# Charge-transfer balance in a modulation-doped Ge/SiGe hole gas

## 1. Structure, conventions, result

Layers, along $z$:

- $z>0$: undoped Ge, which hosts the hole gas.
- $-d<z<0$: undoped SiGe spacer.
- $z<-d$: SiGe with acceptors, thick enough that a neutral part remains.

Conventions:

- Energies are hole energies, so a hole gains energy by moving to a lower value. Zero is the Ge valence-band edge at $z=0^+$.
- The SiGe edge at the interface lies at $\Delta E_v>0$. An acceptor binds its hole by $E_A$, so the acceptor level lies $E_A$ below the local SiGe edge. Define $\Delta=\Delta E_v-E_A$ and take $\Delta>0$.
- $q>0$ is the elementary charge, $p$ the number of holes per area in the Ge, and $\varepsilon$ the absolute permittivity, equal in both materials.
- $N_A$ is the net acceptor density: acceptors minus a small density of compensating donors. It equals the density of bound holes in the neutral SiGe.
- One hole subband, spin degeneracy 2, parabolic, with in-plane mass $m$ and mass $m_z$ along $z$. Temperature is zero.

**Result.** The transferred density solves

$$\Delta=E_0(p)+\frac{\pi\hbar^2p}{m}+\frac{q^2pd}{\varepsilon}+\frac{q^2p^2}{2\varepsilon N_A},\qquad(1)$$

with, for the trial function used below,

$$E_0=\frac{5\hbar^2b^2}{8m_z},\qquad b^3=\frac{33\,m_zq^2p}{8\varepsilon\hbar^2}.\qquad(2)$$

Hence $E_0\propto p^{2/3}$. For a thick spacer

$$p\to p_c=\frac{\varepsilon\Delta}{q^2d},\qquad(3)$$

which does not contain $N_A$.

**Trial function.** Both routes describe the motion along $z$ by

$$\psi_b(z)=\sqrt{b^3/2}\;z\,e^{-bz/2}\quad(z>0),\qquad\psi_b=0\quad(z\le0).$$

It is normalised. The fraction of the gas beyond $z$ is

$$G_b(z)=\int_z^\infty\psi_b^2\,dz'=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right),$$

and the kinetic energy along $z$ is

$$\frac{\hbar^2}{2m_z}\int_0^\infty\left(\psi_b'\right)^2dz=\frac{\hbar^2b^2}{8m_z}.$$

## 2. Route A: potential drops and one Fermi level

Plan: solve Poisson's equation, find the subband energy in the resulting potential, then equate the Fermi levels of gas and dopants.

**A1. Field.** Acceptors that have lost their hole carry charge $-q$ each. Let them fill a layer of width $w$ next to the spacer. Neutrality of the whole stack gives $N_Aw=p$. The field vanishes deep in the doped SiGe, and Gauss's law gives

- spacer: $F_z=-qp/\varepsilon$;
- Ge: $F_z=-(qp/\varepsilon)\,G_b(z)$, which vanishes as $z\to\infty$.

The field points from the positive gas to the negative acceptors.

**A2. Potential energy of a hole.** From $dV/dz=-qF_z$ and $V(0)=0$:

- Ge: $V_b(z)=(q^2p/\varepsilon)\int_0^zG_b\,dz'$. It rises away from the interface and confines the gas.
- Spacer: from $z=0$ to $z=-d$, $V$ falls by $q^2pd/\varepsilon$.
- Depleted layer: at depth $y$ behind the spacer the field magnitude is $q(p-N_Ay)/\varepsilon$. The further fall is

$$\frac{q^2}{\varepsilon}\int_0^{p/N_A}(p-N_Ay)\,dy=\frac{q^2p^2}{2\varepsilon N_A}.$$

**A3. Subband energy.** Hold the potential $V_b$ fixed and vary the wave function through its own parameter $b'$. Since $\psi_{b'}^2=-G_{b'}'$, integration by parts gives

$$\int_0^\infty\psi_{b'}^2V_b\,dz=\frac{q^2p}{\varepsilon}J(b',b),\qquad J(b',b)=\int_0^\infty G_{b'}G_b\,dz.$$

At equal arguments $J(b,b)=33/(16b)$. As $J$ is symmetric, its derivative with respect to one argument at $b'=b$ is half the derivative of $J(b,b)$:

$$\left.\frac{\partial J}{\partial b'}\right|_{b'=b}=-\frac{33}{32b^2}.$$

The subband energy is stationary in $b'$. Self-consistency then sets $b'=b$:

$$\frac{\hbar^2b}{4m_z}-\frac{33\,q^2p}{32\,\varepsilon b^2}=0\quad\Rightarrow\quad b^3=\frac{33\,m_zq^2p}{8\varepsilon\hbar^2}.$$

The subband energy is the expectation value of kinetic plus potential energy for one hole:

$$E_0=\frac{\hbar^2b^2}{8m_z}+\frac{33\,q^2p}{16\,\varepsilon b}=\frac{\hbar^2b^2}{m_z}\left(\frac18+\frac12\right)=\frac{5\hbar^2b^2}{8m_z}.$$

This is (2).

**A4. Fermi level of the gas.** Two spin states per wave vector give $p=k_F^2/(2\pi)$. The filled disc ends at

$$\mu_{\rm gas}=E_0+\frac{\hbar^2k_F^2}{2m}=E_0+\frac{\pi\hbar^2p}{m}.$$

**A5. Fermi level of the dopants.** In the neutral SiGe, weak compensation leaves some acceptors without a hole. A partly filled sharp level at zero temperature fixes the Fermi level at the level itself. Nearer the spacer the acceptor level lies higher, so those acceptors hold no hole; this justifies the fully charged layer of A1. In the neutral part

$$\mu_{\rm dop}=\Delta E_v-E_A-\frac{q^2pd}{\varepsilon}-\frac{q^2p^2}{2\varepsilon N_A}.$$

**A6. Alignment.** Equilibrium requires $\mu_{\rm gas}=\mu_{\rm dop}$, which is (1). The right side of (1) vanishes at $p=0$ and increases without bound, so there is one solution.

**A7. Thick spacer.** Put $p=xp_c$ and divide (1) by $\Delta$:

$$x+Ax^{2/3}+Bx+Cx^2=1,\qquad(4)$$

$$A=\frac{E_0(p_c)}{\Delta},\qquad B=\frac{\pi\hbar^2p_c}{m\Delta},\qquad C=\frac{q^2p_c^2}{2\varepsilon N_A\Delta}.$$

All terms are positive, so $x<1$ and therefore

$$0<1-x<A+B+C.$$

With $p_c\propto1/d$ the three coefficients scale as $d^{-2/3}$, $d^{-1}$ and $d^{-2}$. The bound tends to zero, so $x\to1$. This proves (3).

Two consequences:

- The leading deficit is $1-x\simeq A$: the confinement energy controls the approach to the limit.
- $N_A$ enters (4) through $C$ alone, which falls fastest with $d$.

## 3. Route B: minimum of the total energy

Plan: write the energy per area of a state with $p$ transferred holes and minimise it. No potential and no Fermi level of the dopants is needed.

**B1. Reference state.** The Ge is empty, the SiGe is neutral everywhere, and there is no macroscopic field.

**B2. Transfer without fields.** Freeing a bound hole costs $E_A$. Taking it from the SiGe edge to the Ge edge returns $\Delta E_v$. For $p$ holes per area:

$$U_1=-\Delta\,p.$$

**B3. Kinetic energy.** In the plane, the disc of A4 holds half its Fermi energy per hole on average. Along $z$, each hole carries the kinetic energy of the trial function:

$$U_2=\frac{\pi\hbar^2p^2}{2m}+\frac{\hbar^2b^2}{8m_z}\,p.$$

**B4. Which acceptors give up their holes?** Let $n(y)\le N_A$ be the density of charged acceptors, beyond those that compensate donors, at depth $y$ behind the spacer. With the field counted positive toward the doped side,

$$\varepsilon F(y)=q\left(p-\int_0^yn\,dy'\right)\ge q(p-N_Ay).$$

For $y<p/N_A$ the lower bound is positive, so $F^2$ is smallest when $n=N_A$. For larger $y$ the smallest $F^2$ is zero. One profile reaches both minima: full ionisation up to $w=p/N_A$ and neutrality beyond. The depletion layer is thus a result of the minimisation.

**B5. Field energy.** Integrate $\varepsilon F^2/2$ over the three regions.

- Ge: 
$$\frac{q^2p^2}{2\varepsilon}\int_0^\infty G_b^2\,dz=\frac{33\,q^2p^2}{32\,\varepsilon b}.$$
- Spacer:
$$\frac{q^2p^2d}{2\varepsilon}.$$
- Depleted layer:
$$\frac{q^2}{2\varepsilon}\int_0^{p/N_A}(p-N_Ay)^2dy=\frac{q^2p^3}{6\varepsilon N_A}.$$

**B6. Total.**

$$U(p,b)=-\Delta p+\frac{\pi\hbar^2p^2}{2m}+\frac{\hbar^2b^2p}{8m_z}+\frac{33q^2p^2}{32\varepsilon b}+\frac{q^2p^2d}{2\varepsilon}+\frac{q^2p^3}{6\varepsilon N_A}.$$

**B7. Minimise over $b$.** From $\partial U/\partial b=0$:

$$\frac{\hbar^2bp}{4m_z}=\frac{33\,q^2p^2}{32\,\varepsilon b^2},$$

which gives $b^3$ as in (2). The two $b$-dependent terms then add up to

$$U_{\rm conf}(p)=\frac{\hbar^2b^2p}{m_z}\left(\frac18+\frac14\right)=\frac{3\hbar^2b^2p}{8m_z}\propto p^{5/3}.$$

**B8. Minimise over $p$.** The confinement part contributes

$$\frac{dU_{\rm conf}}{dp}=\frac53\cdot\frac{3\hbar^2b^2}{8m_z}=\frac{5\hbar^2b^2}{8m_z}=E_0.$$

The full condition reads

$$\frac{dU}{dp}=-\Delta+E_0+\frac{\pi\hbar^2p}{m}+\frac{q^2pd}{\varepsilon}+\frac{q^2p^2}{2\varepsilon N_A}=0,$$

which is (1). The derivative starts at $-\Delta<0$ and increases with $p$, so the stationary point is the minimum.

**B9. Thick spacer.** In units of $\Delta p_c$, with $p=xp_c$ and $A,B,C$ as in (4):

$$\frac{U}{\Delta p_c}=-x+\frac{x^2}{2}+\frac35Ax^{5/3}+\frac B2x^2+\frac C3x^3.$$

As $d\to\infty$ the last three terms vanish for every fixed $x$. What remains is the energy of a plate capacitor charged at fixed gain $\Delta$ per hole. Its minimum is at $x=1$, which is (3).

**Marginal, not average.** Balance means that the *last* hole gains nothing. Setting the total $U$ to zero instead would give, in the thick-spacer limit, $x=2$: twice the correct density.

## 4. What each route assumes

**Common premises**

- Zero temperature, one parabolic subband, equal permittivity in both materials.
- An impenetrable interface: $\psi_b(0)=0$.
- The trial form $\psi_b$, with one free parameter.
- Mean-field electrostatics: the gas is a smooth charge $qp\psi_b^2$, without exchange or correlation.
- Acceptor charge smeared out within the plane, one sharp acceptor level.
- No fixed charge in the spacer, at the interface or in the Ge, and no field from outside.
- A doped layer wider than $w=p/N_A$.

**Route A in addition**

- Gas and dopants exchange holes until their Fermi levels agree.
- The neutral SiGe has its Fermi level at the acceptor level. Weak compensation supplies this.
- The subband energy is a one-hole energy in a fixed potential, made self-consistent afterwards.

**Route B in addition**

- The structure reaches the state of lowest energy for the allowed transfers.
- The energy splits into a field-free transfer energy, kinetic energy and field energy.
- It needs no statement on the Fermi level of the neutral SiGe, and it derives the depletion profile.

**What the agreement tests.** The routes count the electrostatics differently. Route A uses the potential felt by one hole, $33q^2p/(16\varepsilon b)$. Route B uses the field energy, which per hole is half of that; differentiation with respect to $p$ restores the factor 2. Their agreement checks this bookkeeping. It does not check the trial function, which they share.

**A condition on the single subband.** Deep in the Ge the potential energy levels off at

$$V_b(\infty)=\frac{3q^2p}{\varepsilon b}=\frac{8\hbar^2b^2}{11m_z}.$$

Holes stay out of the deep Ge if $\mu_{\rm gas}<V_b(\infty)$. With (2) this becomes

$$\frac{\pi p}{m}<\frac{9\,b^2}{88\,m_z}\quad\Longleftrightarrow\quad p<p_{\max}=\left(\frac{9m}{88\pi m_z}\right)^3\left(\frac{33\,m_zq^2}{8\varepsilon\hbar^2}\right)^2.\qquad(5)$$

The solution of (1) falls as $d$ grows, so a thicker spacer helps to satisfy (5).

## 5. Differential form

Differentiate (1) with respect to $p$ and use $E_0\propto p^{2/3}$:

$$\frac{dp}{d\Delta}=\frac{\varepsilon}{q^2L},\qquad L=d+w+\frac{\pi\hbar^2\varepsilon}{mq^2}+\frac{55}{32\,b}.\qquad(6)$$

The last length is $2\varepsilon E_0/(3q^2p)$, rewritten with (2). The four lengths add like plate distances of capacitors in series: spacer, depleted layer, filling of the band, and confinement.

## 6. A model Ge/SiGe stack

**Inputs.** The relative permittivity is 16.2 (Ge, static, 300 K; Ioffe Institute). Its use for the SiGe as well, and at zero temperature, is an assumption of the model. Further assumed parameters:

- $\Delta E_v=$ 150 meV and $E_A=$ 10 meV, so $\Delta=$ 140 meV;
- $N_A=$ 2 × 10¹⁸ cm⁻³;
- $m/m_e=$ 0.2 and $m_z/m_e=$ 0.2.

**Spacer of 30 nm.** Equation (4) gives $p=$ 3.17 × 10¹¹ cm⁻². The depleted layer is $w=$ 1.59 nm wide, and the mean distance of the gas from the interface is $3/b=$ 8.89 nm. The terms of (1) are:

| term | energy (meV) |
|---|---|
| $E_0$ | 27.1 |
| $\pi\hbar^2p/m$ | 3.80 |
| $q^2pd/\varepsilon$ | 106 |
| $q^2p^2/(2\varepsilon N_A)$ | 2.81 |

The spacer takes the largest share and the confinement energy the second largest. The length in (6) is $L=$ 37.8 nm.

**Approach to the limit.** The last column is the relative increase of $p$ when $N_A$ is doubled.

| $d$ (nm) | $p_c$ (cm⁻²) | $p$ (cm⁻²) | $p/p_c$ | increase (%) |
|---|---|---|---|---|
| 30 | 4.18 × 10¹¹ | 3.17 × 10¹¹ | 0.759 | 1.1 |
| 100 | 1.25 × 10¹¹ | 1.12 × 10¹¹ | 0.891 | 0.13 |
| 300 | 4.18 × 10¹⁰ | 3.96 × 10¹⁰ | 0.948 | 0.016 |
| 1000 | 1.25 × 10¹⁰ | 1.22 × 10¹⁰ | 0.977 | 0.0015 |

The ratio $p/p_c$ rises toward 1 down the table, while the influence of $N_A$ fades.

Does the density approach the same limit when the doping is much weaker? The plot shows $p/p_c$ from (4) against $d$ for $N_A=$ 2 × 10¹⁸ cm⁻³ and for values ten and a hundred times smaller, with $\Delta=$ 140 meV, $m/m_e=$ 0.2, $m_z/m_e=$ 0.2 and relative permittivity 16.2 held fixed. For thin spacers weaker doping clearly lowers the transferred density, but as $d$ grows the three curves draw together and rise toward 1.

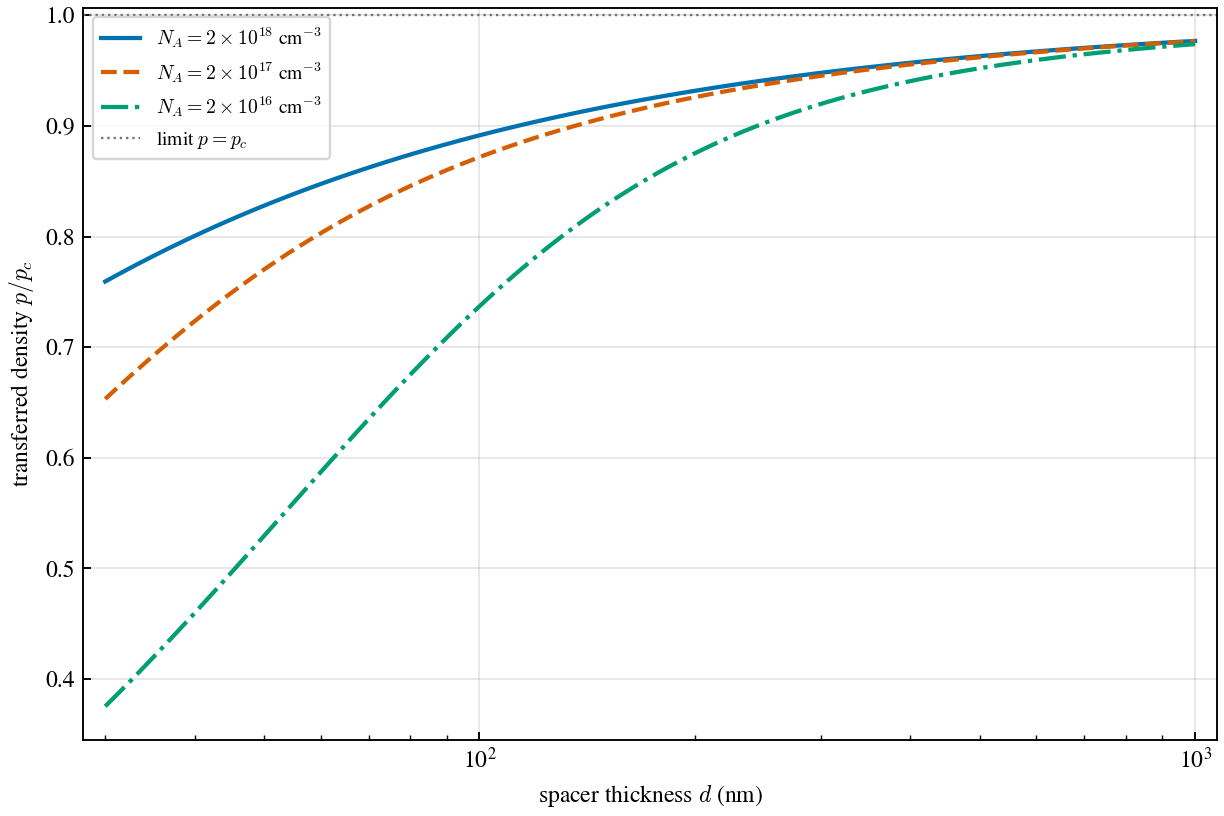

**Check of the single subband.** Condition (5) demands $p<$ 5.05 × 10¹¹ cm⁻². The thinnest spacer of the table meets it, hence all four do.

A second subband must also stay empty. With $u=bz$ and energies in units of $\hbar^2b^2/m_z$, the Hamiltonian in the potential of A2 is

$$-\frac12\frac{d^2}{du^2}+\frac{8}{33}\left[3-e^{-u}\left(3+2u+\tfrac12u^2\right)\right].$$

Discretise it on 160 points with spacing $1/4$, with the wave function zero at both ends.

- The lowest eigenvalue is 0.6180, below the trial value $5/8$.
- The second is 0.7308, above the Fermi level 0.7126 of the thinnest spacer.

In these units the Fermi level is $5/8+\pi pm_z/(mb^2)$. Its second term scales as $p^{1/3}$ and falls with $d$, so the second level of this discretised model is empty for every spacer in the table.